\section*{High-temperature expansion of the Ising free energy in powers of $\tanh K$}

\subsection*{Statement}

Spins $s_i=\pm1$ occupy the $N$ sites of a finite graph with $B$ bonds. Each bond joins two different sites, and no two bonds join the same pair. If every site has $q$ neighbours, then $B=Nq/2$. In zero field, with the same coupling $J>0$ on all bonds, the energy and the partition function at temperature $T$ are
\begin{equation}
H=-J\sum_{\langle ij\rangle}s_is_j,\qquad
Z=\sum_{\{s\}}\prod_{\langle ij\rangle}e^{Ks_is_j},\qquad
K=\frac{J}{k_BT},
\label{eq:model}
\end{equation}
where each bond $\langle ij\rangle$ is counted once. The free energy is $F=-k_BT\ln Z$. The expansion variable $v=\tanh K$ lies between 0 and 1 and tends to zero as $T\to\infty$.

An \emph{even subgraph} is a set of bonds of which an even number, zero included, meets at every site. It need not be connected, and the empty set counts as one. Let $g_\ell$ be the number of even subgraphs with $\ell$ bonds, so that $g_0=1$.

\paragraph{General graph.} At every temperature,
\begin{equation}
Z=2^N(\cosh K)^B\,P(v),\qquad P(v)=\sum_{\ell=0}^{B}g_\ell\,v^\ell .
\label{eq:general}
\end{equation}
If every site has $q$ neighbours, the free energy per site therefore follows from
\begin{equation}
-\frac{F}{Nk_BT}=\frac{\ln Z}{N}=\ln2+\frac q2\ln\cosh K+\frac1N\ln P(v).
\label{eq:free}
\end{equation}

\paragraph{Ring of twelve spins.} A ring has a single non-empty even subgraph. For $N=B=12$ and $q=2$,
\begin{equation}
Z=2^{12}(\cosh K)^{12}\,(1+v^{12}).
\label{eq:ring}
\end{equation}

\paragraph{Square lattice.} On an $L\times L$ square lattice, periodic in both directions, with $N=L^2$, $q=4$ and $L\ge10$,
\begin{equation}
P(v)=1+Nv^4+2Nv^6+\tfrac12N(N+9)\,v^8+O(v^{10}).
\label{eq:Psq}
\end{equation}
The term in $N^2$ cancels in the logarithm, which leaves
\begin{equation}
\frac{\ln Z}{N}=\ln2+2\ln\cosh K+v^4+2v^6+\tfrac92v^8+O(v^{10}).
\label{eq:square}
\end{equation}
The remainders refer to $v\to0$ at fixed $L$.

\subsection*{Proof of the general formula}

The product $s_is_j$ takes the values $\pm1$, and $e^{\pm K}=\cosh K\pm\sinh K$. Each Boltzmann factor is thus linear in $s_is_j$:
\begin{equation}
e^{Ks_is_j}=\cosh K\,(1+v\,s_is_j).
\label{eq:bond}
\end{equation}
Insert this in Eq.~\eqref{eq:model} and multiply out the $B$ brackets. Each bracket supplies either 1 or $v\,s_is_j$, so the $2^B$ terms correspond one to one to the subsets $G$ of the bonds. If $G$ has $|G|$ bonds, of which $d_i(G)$ end at site $i$, its term contains $s_i$ to the power $d_i(G)$. The sum over spins then factorises:
\begin{equation}
Z=(\cosh K)^B\sum_G v^{|G|}\prod_{i=1}^{N}\Bigl(\sum_{s_i=\pm1}s_i^{\,d_i(G)}\Bigr).
\label{eq:subsets}
\end{equation}
The sum over $s_i$ equals 2 for even $d_i$ and 0 for odd $d_i$. A subset with an odd number of bonds at any site drops out, and each even subgraph contributes $2^Nv^{|G|}$. Collecting the terms with $|G|=\ell$ proves Eq.~\eqref{eq:general}. All sums are finite, so no condition on the size of $v$ has entered.

Even subgraphs can be built from \emph{loops}, meaning closed paths of at least three bonds that visit no site twice. Walk along a non-empty even subgraph without reusing a bond. A site entered for the first time has an unused bond by which to leave, because its number of bonds is even. Since the graph is finite, the walk must reach a site already visited, and this closes a loop. Removing that loop leaves an even subgraph, to which the same argument applies. Every even subgraph is therefore a union of loops with no bond in common. Conversely, each such union is even, since a loop brings two bonds to each of its sites.

\subsection*{The ring of twelve spins}

\paragraph{Solution by subgraphs.} Number the sites from 1 to 12 and set $s_{13}=s_1$. Two bonds meet at each site, so an even subgraph contains both of them or neither. If it contains one bond, it contains the next one, and so on round the ring. Of the 4096 subsets of the bonds two survive, the empty set and the whole ring. Hence $P=1+v^{12}$, and Eq.~\eqref{eq:general} gives Eq.~\eqref{eq:ring}.

\paragraph{Solution by counting spin configurations.} The same partition function follows without Eq.~\eqref{eq:bond}. Call a bond with opposite spins a domain wall. A configuration is fixed by $s_1$ and the positions of its $m$ walls, and its energy is $-J(12-2m)$. One passage round the ring must restore the sign of $s_1$, so $m$ is even. There are $2\binom{12}{m}$ configurations for each even $m$, and
\begin{equation}
Z=2\sum_{m\ \mathrm{even}}\binom{12}{m}e^{(12-2m)K}.
\label{eq:walls}
\end{equation}
Pairing the terms $m$ and $12-m$ gives
\begin{equation}
Z=4\cosh12K+264\cosh8K+1980\cosh4K+1848.
\label{eq:levels}
\end{equation}
At $K=0$ the four terms add up to 4096, the number of configurations.

To compare the two solutions, expand $(e^K+e^{-K})^{12}$ and $(e^K-e^{-K})^{12}$ by the binomial theorem. In their sum the terms of odd $m$ cancel and those of even $m$ double, which is Eq.~\eqref{eq:walls}. Thus
\begin{equation}
Z=(2\cosh K)^{12}+(2\sinh K)^{12}.
\label{eq:closed}
\end{equation}
Taking out the first term as a factor reproduces Eq.~\eqref{eq:ring}. The first term belongs to the empty subgraph and the second to the loop.

\paragraph{Numbers.} At $K=1$ the prefactor $(2\cosh K)^{12}$ is 746489.0 and $P$ is 1.0380788. Their product is 774914.4, and the sum over energy levels in Eq.~\eqref{eq:levels} gives 774914.4. For the free energy, Eq.~\eqref{eq:free} becomes
\begin{equation}
\frac{\ln Z}{12}=\ln(2\cosh K)+\frac1{12}\ln(1+v^{12}).
\label{eq:ringfree}
\end{equation}
The table lists the two terms on the right separately. Its last column is computed from Eq.~\eqref{eq:levels} and equals their sum, up to rounding.

\begin{center}
\begin{tabular}{ccccc}
\hline
$K$ & $v^{12}$ & $\ln(2\cosh K)$ & $\frac1{12}\ln(1+v^{12})$ & $\frac1{12}\ln Z$ \\
\hline
0.5 & 0.000095 & 0.813262 & 0.000008 & 0.813270 \\
1 & 0.038079 & 1.126928 & 0.003114 & 1.130042 \\
2 & 0.644278 & 2.018150 & 0.041442 & 2.059592 \\
3 & 0.942245 & 3.002476 & 0.055320 & 3.057796 \\
\hline
\end{tabular}
\end{center}

The loop term increases with $K$, because $v$ does, and approaches $\frac1{12}\ln2=0.057762$ as $K\to\infty$.

\paragraph{Energy and entropy.} With $dv/dK=1-v^2$, the mean energy $U=-J\,\partial\ln Z/\partial K$ is given by
\begin{equation}
-\frac{U}{12J}=v+\frac{v^{11}(1-v^2)}{1+v^{12}}=\frac{v+v^{11}}{1+v^{12}}.
\label{eq:energy}
\end{equation}
At $K=1$ this is 0.7818, of which the empty subgraph supplies $v=0.7616$. The entropy $S=(U-F)/T$ is
\begin{equation}
\frac{S}{k_B}=12\bigl[\ln(2\cosh K)-Kv\bigr]+\ln(1+v^{12})-\frac{12K\,v^{11}(1-v^2)}{1+v^{12}}.
\label{eq:entropy}
\end{equation}
As $K\to\infty$, the difference $1-v$ vanishes as $2e^{-2K}$. The square bracket, which equals $\ln(1+e^{-2K})+K(1-v)$, tends to zero, and so does the last term. The middle term tends to $\ln2$. The loop thus supplies the entropy $k_B\ln2$ of the two ground states, all spins up and all spins down.

\subsection*{Cancellation in the logarithm: copies of the ring}

Take $M$ rings of twelve spins with no bonds between them, so that $N=12M$. An even subgraph is a choice of complete rings. There are $M$ ways to choose one ring and $M(M-1)/2$ ways to choose two:
\begin{equation}
P=(1+v^{12})^M=1+Mv^{12}+\tfrac12M(M-1)\,v^{24}+\cdots .
\label{eq:copies}
\end{equation}
The coefficient of $v^{24}$ contains a term quadratic in the size of the system. Write $P=1+X$ and use $\ln(1+X)=X-\frac12X^2+\cdots$ to collect powers of $v$:
\begin{equation}
\begin{aligned}
\ln P&=Mv^{12}+\bigl[\tfrac12M(M-1)-\tfrac12M^2\bigr]v^{24}+\cdots\\
&=M\bigl(v^{12}-\tfrac12v^{24}+\cdots\bigr).
\end{aligned}
\label{eq:logcopies}
\end{equation}
The term $-\frac12X^2$ subtracts all ordered pairs of rings with weight one half, including the $M$ pairs that consist of the same ring twice. Those pairs are absent from $P$, because a bond cannot be chosen twice, and they leave the remainder $-M/2$. In this model the higher powers of $M$ cancel at every order, since $\ln P=M\ln(1+v^{12})$. The power series of this logarithm converges for $0\le v<1$, that is, at every positive temperature.

For $M=100$ and $K=1$, the terms of order $v^{12}$ and $v^{24}$ in $P$ are 3.808 and 7.177, so the second exceeds the first. In $\ln P$ they are 3.808 and $-0.072$. Their sum, 3.735, compares with the full value $\ln P=3.737$. The ratio of the second term to the first is $(M-1)v^{12}/2$ in $P$, which grows with the system, and $-v^{12}/2$ in $\ln P$, which does not depend on $M$.

\subsection*{Proof of the square-lattice series}

A loop that winds round the periodic lattice needs at least $L\ge10$ bonds. Shorter loops are polygons of the plane lattice. Each has as many steps to the left as to the right and as many up as down, so its length is even. A polygon whose bounding rectangle measures $a\times b$ lattice spacings has at least $2(a+b)$ bonds. Each shape, in a given orientation, can be placed in $N$ positions. The non-empty even subgraphs with fewer than ten bonds are therefore the following.

\begin{itemize}
\item \emph{Four bonds.} The unit square gives $g_4=N$.
\item \emph{Six bonds.} The $1\times2$ rectangle has two orientations, so $g_6=2N$.
\item \emph{Eight bonds in one loop.} The $1\times3$ rectangle has two orientations, the $2\times2$ square has one, and the L-shaped outline of three cells has four. Together they give $7N$ subgraphs.
\item \emph{Eight bonds in two loops.} These are two unit squares with no common bond. The first has $N$ positions. The second must avoid the first and its four edge neighbours, which leaves $N-5$ positions. Their order is irrelevant, so there are $N(N-5)/2$ pairs.
\end{itemize}

Two squares that touch at a corner belong to the last class. Four bonds meet at the shared site, so the subgraph is even and is not one of the single loops. Adding the two classes with eight bonds gives
\begin{equation}
g_8=7N+\tfrac12N(N-5)=\tfrac12N(N+9),
\label{eq:g8}
\end{equation}
which proves Eq.~\eqref{eq:Psq}. With $P=1+X$ as before, $X^2=N^2v^8+O(v^{10})$, and
\begin{equation}
\ln P=Nv^4+2Nv^6+\bigl[\tfrac12N(N+9)-\tfrac12N^2\bigr]v^8+O(v^{10}).
\label{eq:logsq}
\end{equation}
The square bracket equals $9N/2$. Substitution in Eq.~\eqref{eq:free} with $q=4$ proves Eq.~\eqref{eq:square}.

\subsection*{Comparison of ring and lattice}

The cancellation in Eq.~\eqref{eq:logsq} is that of Eq.~\eqref{eq:logcopies}, with five excluded positions for the second loop in place of one. A unit square by itself is a ring of four spins and contributes $\ln(1+v^4)=v^4-\frac12v^8+\cdots$. Two squares with a common bond form a graph of six sites and seven bonds. Its non-empty even subgraphs are the two squares and their outline, so its $\ln P$ differs from that of two separate squares by
\begin{equation}
\ln(1+2v^4+v^6)-2\ln(1+v^4)=v^6-v^8+O(v^{10}).
\label{eq:pair}
\end{equation}
Per site the lattice has one square, two such adjacent pairs and seven loops of eight bonds. The coefficient of $v^8$ is accordingly $-\frac12-2+7=\frac92$, and its first part is the term already present for a ring.

The two systems differ in how the number of loops grows with size. A single ring of $N$ spins has one loop, of length $N$. Its contribution per site, $N^{-1}\ln(1+v^N)$, vanishes as $N\to\infty$, and $\ln Z/N$ tends to $\ln(2\cosh K)$. On the square lattice each short loop occurs $N$ times, and the three coefficients in Eq.~\eqref{eq:square} are the same for all $L\ge10$.

These coefficients also follow from Onsager's solution, which for the model of Eq.~\eqref{eq:model} on the square lattice reads
\begin{equation}
\lim_{L\to\infty}\frac{\ln Z}{N}=\ln2+\frac12\Bigl\langle\ln\bigl[\cosh^22K-\sinh2K\,(\cos\theta_1+\cos\theta_2)\bigr]\Bigr\rangle .
\label{eq:onsager}
\end{equation}
The angle brackets denote the uniform average over $\theta_1$ and $\theta_2$ from 0 to $2\pi$. With $y=v(1-v^2)/(1+v^2)^2$, the argument of the logarithm is $\cosh^4K\,(1+v^2)^2\,[1-2y(\cos\theta_1+\cos\theta_2)]$. For $v<\sqrt2-1$ one has $4y<1$, and the logarithm of the last factor can be expanded in $y$. Odd powers of $2\cos\theta_1+2\cos\theta_2$ average to zero and the power $2n$ averages to $\binom{2n}{n}^2$, so
\begin{equation}
\lim_{L\to\infty}\frac{\ln P}{N}=\ln(1+v^2)-\sum_{n=1}^{\infty}\frac1{4n}\binom{2n}{n}^2y^{2n}.
\label{eq:onsagerseries}
\end{equation}
The terms up to $n=4$ fix the expansion through $v^8$. The order $v^2$ cancels, and the next three orders are $v^4+2v^6+\frac92v^8$, as the count of subgraphs requires. At $K=0.2$ these three terms add up to 0.0016463, while Eq.~\eqref{eq:onsagerseries} gives 0.0016475.

Down to what temperature do the subgraphs of at most eight bonds account for the free energy? The figure shows $\ln P/N$ of the infinite square lattice against $K$, obtained by subtracting $\ln2+2\ln\cosh K$ from Eq.~\eqref{eq:onsager}, together with the series cut off after $v^4$, $v^6$ and $v^8$. Each added order follows the exact curve to larger $K$, that is, to lower temperature, but all three lie visibly below it by the time $v$ reaches $\sqrt2-1$, at $K=0.441$.

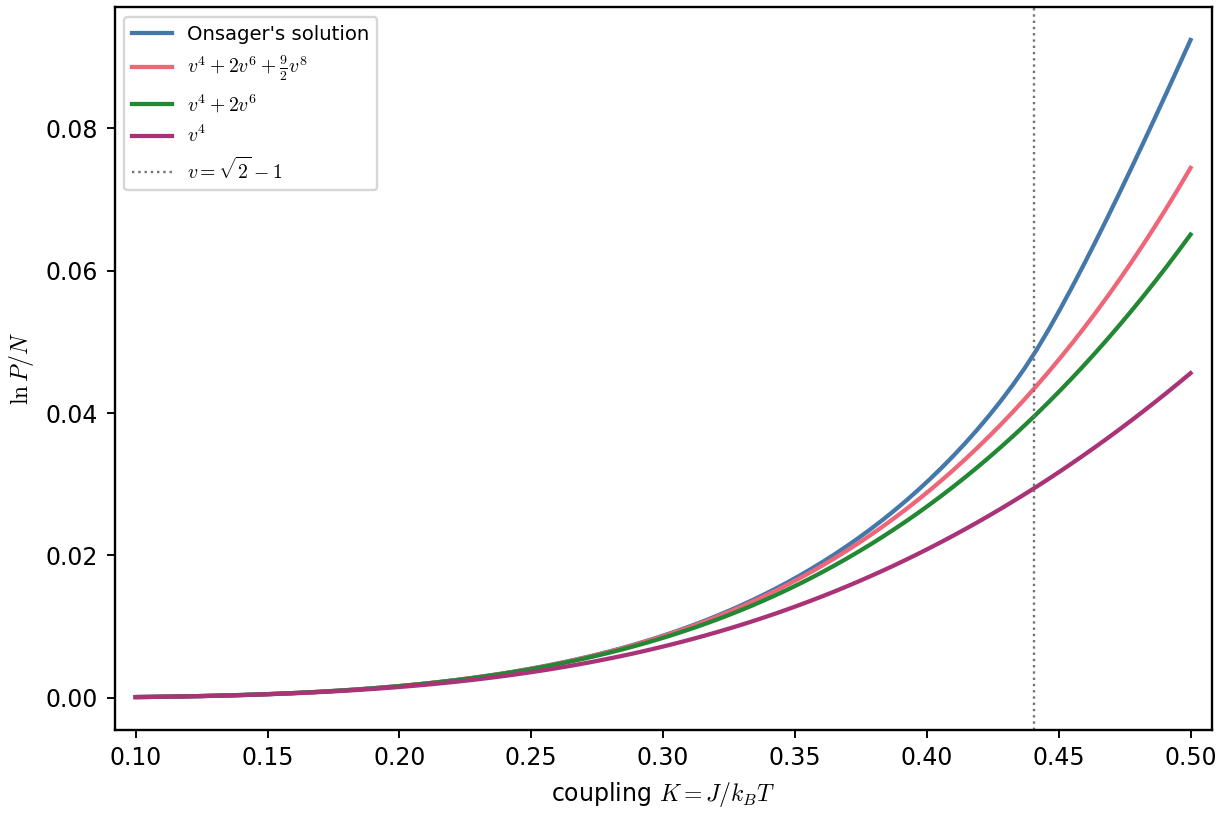

